## Why is the noise of a logarithmic pixel independent of the light, and what contrast can it resolve?

**Question.** The sense node of my logarithmic pixel has a capacitance of 5 fF and sits at 300 K. Photoelectrons collect on it and leave over a potential barrier, at a rate that grows exponentially with the stored charge. The shot noise of the photocurrent grows with the light, yet I am told that the variance of the stored charge does not. How does the light drop out? And what is the smallest relative change of intensity that one instantaneous reading can resolve?

## Answer

In the steady state the number of stored electrons has the variance

$$\sigma_n^2=N_T,\qquad N_T\equiv\frac{m\,kT\,C}{q^2},$$

and a reading with a signal-to-noise ratio of one corresponds to the relative intensity change $1/\sqrt{N_T}$. The derivation below counts single electrons, so that both shot noises enter from the start.

### Premises and conventions

Here $q>0$ is the elementary charge, and $n$ is the number of electrons on the node, counted from a fixed reference charge. It can therefore be negative.

1. **Arrival.** Photoelectrons arrive independently at a constant mean rate $G$, proportional to the light intensity. There is no dark current.
2. **Storage.** $C$ is constant, so each added electron lowers the node voltage by $q/C$.
3. **Barrier.** Lowering the node voltage by $\Delta V$ lowers the barrier, as seen by the stored electrons, by $q\,\Delta V/m$. The slope factor $m$ is constant.
4. **Overflow.** Electrons leave one at a time by thermal emission, with a probability per unit time proportional to the Boltzmann factor of the barrier. None return.
5. **Reading.** The pixel has settled, and the readout adds no noise.

By premises 2 and 3, one more electron lowers the barrier by $q^2/(mC)$. By premise 4 the overflow rate is then

$$r(n)=r_0\,e^{n/N_T},\qquad N_T=\frac{m\,kT\,C}{q^2},$$

where $r_0$ is the rate at $n=0$. The model uses this law for all integers $n$.

### Step 1: balance of the probabilities

Let $p_n$ be the probability of finding $n$ electrons. Arrivals raise $n$ by one and overflow lowers it by one, so

$$\frac{dp_n}{dt}=J_{n-1}-J_n,\qquad J_n=G\,p_n-r(n+1)\,p_{n+1}.$$

$J_n$ is the net flow of probability from $n$ to $n+1$. In the steady state the left side vanishes, so $J_n$ has the same value for every $n$. As $n\to-\infty$, $p_n\to0$ because the probabilities sum to one, and $r(n+1)\to0$ as well. That common value is therefore zero, and

$$\frac{p_{n+1}}{p_n}=\frac{G}{r(n+1)}=e^{\,x-(n+1)/N_T},\qquad x\equiv\ln\frac{G}{r_0}.$$

### Step 2: the distribution

The recursion is solved by

$$p_n=\frac{1}{Z(x)}\exp\!\left[nx-\frac{n(n+1)}{2N_T}\right],$$

because the exponent grows by $x-(n+1)/N_T$ when $n$ becomes $n+1$. The normalisation $Z(x)$ is the sum of the exponential over all integers. Completing the square gives

$$nx-\frac{n(n+1)}{2N_T}=-\frac{(n-\mu)^2}{2N_T}+\frac{\mu^2}{2N_T},\qquad \mu=N_T\,x-\tfrac12 .$$

This is a Gaussian sampled at the integers. The light moves its centre $\mu$, while its width parameter $N_T$ contains no $G$.

### Step 3: mean and variance

Since $x$ multiplies $n$ in the exponent, differentiating $\ln Z$ produces the moments:

$$\langle n\rangle=\frac{d\ln Z}{dx},\qquad \sigma_n^2=\frac{d^2\ln Z}{dx^2}=\frac{d\langle n\rangle}{dx}.$$

Poisson's summation formula, applied to the Gaussian, turns the sum into

$$Z=\sqrt{2\pi N_T}\;e^{\mu^2/(2N_T)}\,\theta(\mu),\qquad \theta(\mu)=1+2\sum_{j=1}^{\infty}e^{-2\pi^2j^2N_T}\cos(2\pi j\mu).$$

With $d\mu/dx=N_T$, two differentiations give

$$\langle n\rangle=\mu+N_T\frac{d\ln\theta}{d\mu},\qquad \sigma_n^2=N_T+N_T^2\,\frac{d^2\ln\theta}{d\mu^2}.$$

The terms with $\theta$ express that charge comes in whole electrons. To leading order they change the variance by the relative amount

$$-8\pi^2N_T\,e^{-2\pi^2N_T}\cos(2\pi\mu).$$

Its amplitude is 2.1 × 10⁻⁷ at $N_T=1$. It falls as $N_T$ grows further, since $N_Te^{-2\pi^2N_T}$ decreases for $N_T>1/(2\pi^2)$. Dropping these terms for $N_T\ge1$ leaves

$$\boxed{\;\langle n\rangle=N_T\ln\frac{G}{r_0}-\frac12,\qquad \sigma_n^2=N_T=\frac{m\,kT\,C}{q^2}\;}$$

The mean is logarithmic in the light, and the variance does not depend on it.

### Step 4: where the light drops out

The same balance can be read as a competition between noise and restoring force. An arrival changes $n^2$ by $2n+1$, and a departure changes it by $1-2n$. Averaging these changes and subtracting the change of $\langle n\rangle^2$ gives

$$\frac{d\sigma_n^2}{dt}=G+\langle r\rangle-2\,\mathrm{Cov}(n,r).$$

In the steady state $\langle r\rangle=G$, because the mean charge is constant. The two shot noises therefore contribute equally, with a sum of $2G$.

For fluctuations $\delta n$ small compared with $N_T$, expand the overflow rate about the point where it equals $G$:

$$r\simeq G\left(1+\frac{\delta n}{N_T}\right).$$

A deviation then decays on average as $e^{-t/\tau}$, with

$$\tau=\frac{N_T}{G},$$

and the variance obeys

$$\frac{d\sigma_n^2}{dt}=2G-\frac{2G}{N_T}\,\sigma_n^2 .$$

More light injects more noise, but it also speeds up the restoring overflow by the same factor. Setting the derivative to zero cancels $G$ and returns $\sigma_n^2=N_T$. Light thus changes how fast the charge fluctuates, and leaves the size of the fluctuation alone.

### Step 5: the contrast of one reading

Let the intensity change from $G_1$ to $G_2$, and let the pixel settle. The mean charge shifts by

$$\Delta\langle n\rangle=N_T\,\Delta x,\qquad \Delta x=\ln\frac{G_2}{G_1}.$$

Compare one reading with the known mean at $G_1$. The signal-to-noise ratio is

$$\frac{|\Delta\langle n\rangle|}{\sigma_n}=\sqrt{N_T}\;|\Delta x| .$$

I define the contrast threshold by a ratio of one. For a required ratio $s$, the threshold in $|\Delta x|$ is $s$ times larger. To first order in a small change, $\Delta x=\Delta G/G$, hence

$$\boxed{\;\left|\frac{\Delta G}{G}\right|_{\min}=\frac{1}{\sqrt{N_T}}=\sqrt{\frac{q^2}{m\,kT\,C}}\;}$$

### Step 6: can cleverer processing of that reading help?

For unbiased estimates of $x$, the Cramér–Rao theorem answers this. From the distribution in step 2,

$$\frac{\partial\ln p_n}{\partial x}=n-\langle n\rangle .$$

The Fisher information of one reading is the mean square of this expression, which is $\sigma_n^2=N_T$. Every unbiased estimate $\hat x$ made from one reading therefore satisfies

$$\mathrm{Var}(\hat x)\ge\frac{1}{N_T}.$$

The estimate $\hat x=(n+\tfrac12)/N_T$ has mean $x$ and variance $1/N_T$, so it reaches the bound. The threshold of step 5 is the standard deviation of this best unbiased estimate.

### Step 7: an event-driven pixel compares two readings

Suppose the pixel stores one reading without added noise and subtracts it from a second reading taken a time $t$ later. Let a small intensity step occur just after the first reading. To lowest order in the step, $\tau$ and the noise keep their values.

By step 4, a deviation present at the first reading survives on average by the factor $e^{-t/\tau}$. The covariance of the two readings is thus $N_Te^{-t/\tau}$, and their difference has the variance

$$2N_T\left(1-e^{-t/\tau}\right).$$

The mean approaches its new value with the same time constant, so the signal is $N_T\,\Delta x\,(1-e^{-t/\tau})$. Setting signal equal to noise gives

$$|\Delta x|_{\min}=\sqrt{\frac{2}{N_T\left(1-e^{-t/\tau}\right)}} .$$

For $t\gg\tau$ this tends to $\sqrt{2/N_T}$. The factor $\sqrt2$ comes from the noise of the stored reading.

### Numerical illustration

Take the node of the question, $C$ = 5 fF at $T$ = 300 K, with an assumed slope factor $m$ = 1.2. The results belong to this model pixel.

- The variance is $N_T$ = 968 electrons squared, so the noise is $\sigma_n$ = 31.1 electrons.
- On the node this is a voltage noise $q\sigma_n/C=\sqrt{m\,kT/C}$ = 0.997 mV.
- The voltage response per unit of $\ln G$ has the magnitude $qN_T/C=m\,kT/q$ = 31.0 mV.
- The ratio of these two voltages is the contrast threshold of one reading, $1/\sqrt{N_T}$ = 3.21 %.
- Comparing two readings taken many time constants apart raises it to $\sqrt{2/N_T}$ = 4.55 %.

For assumed photocurrents $qG$ of 1 fA and 1 pA, the time constants $\tau=N_T/G$ are 155 ms and 0.155 ms. The charge variance and the contrast threshold are the same at both light levels.

The plot below shows the rms noise of the difference between two readings without an intensity step, $\sqrt{2N_T(1-e^{-t/\tau})}$, for these two photocurrents, with $C$ = 5 fF, $T$ = 300 K and $m$ = 1.2 held fixed. Both curves level off at the same 44.0 electrons, but the one for the stronger light gets there much sooner.

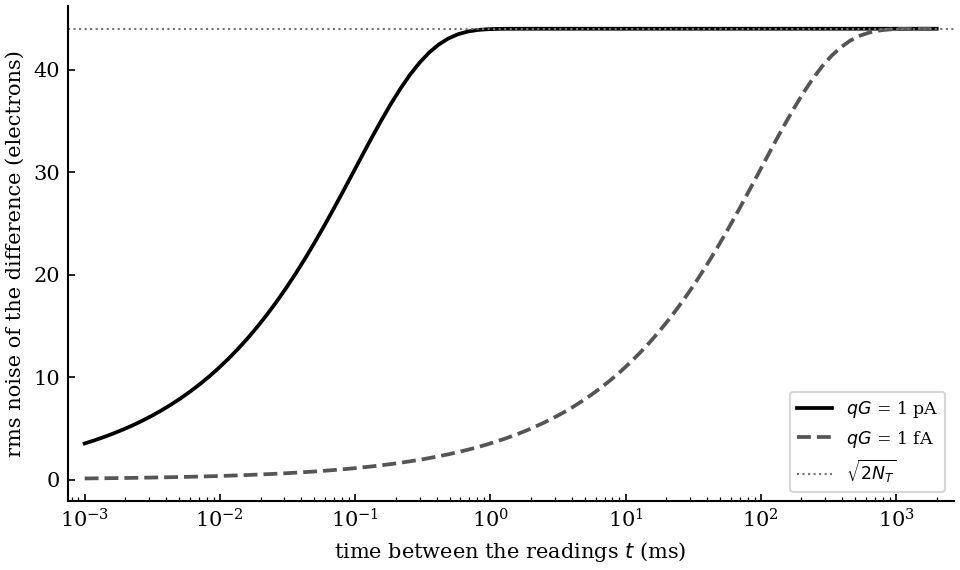

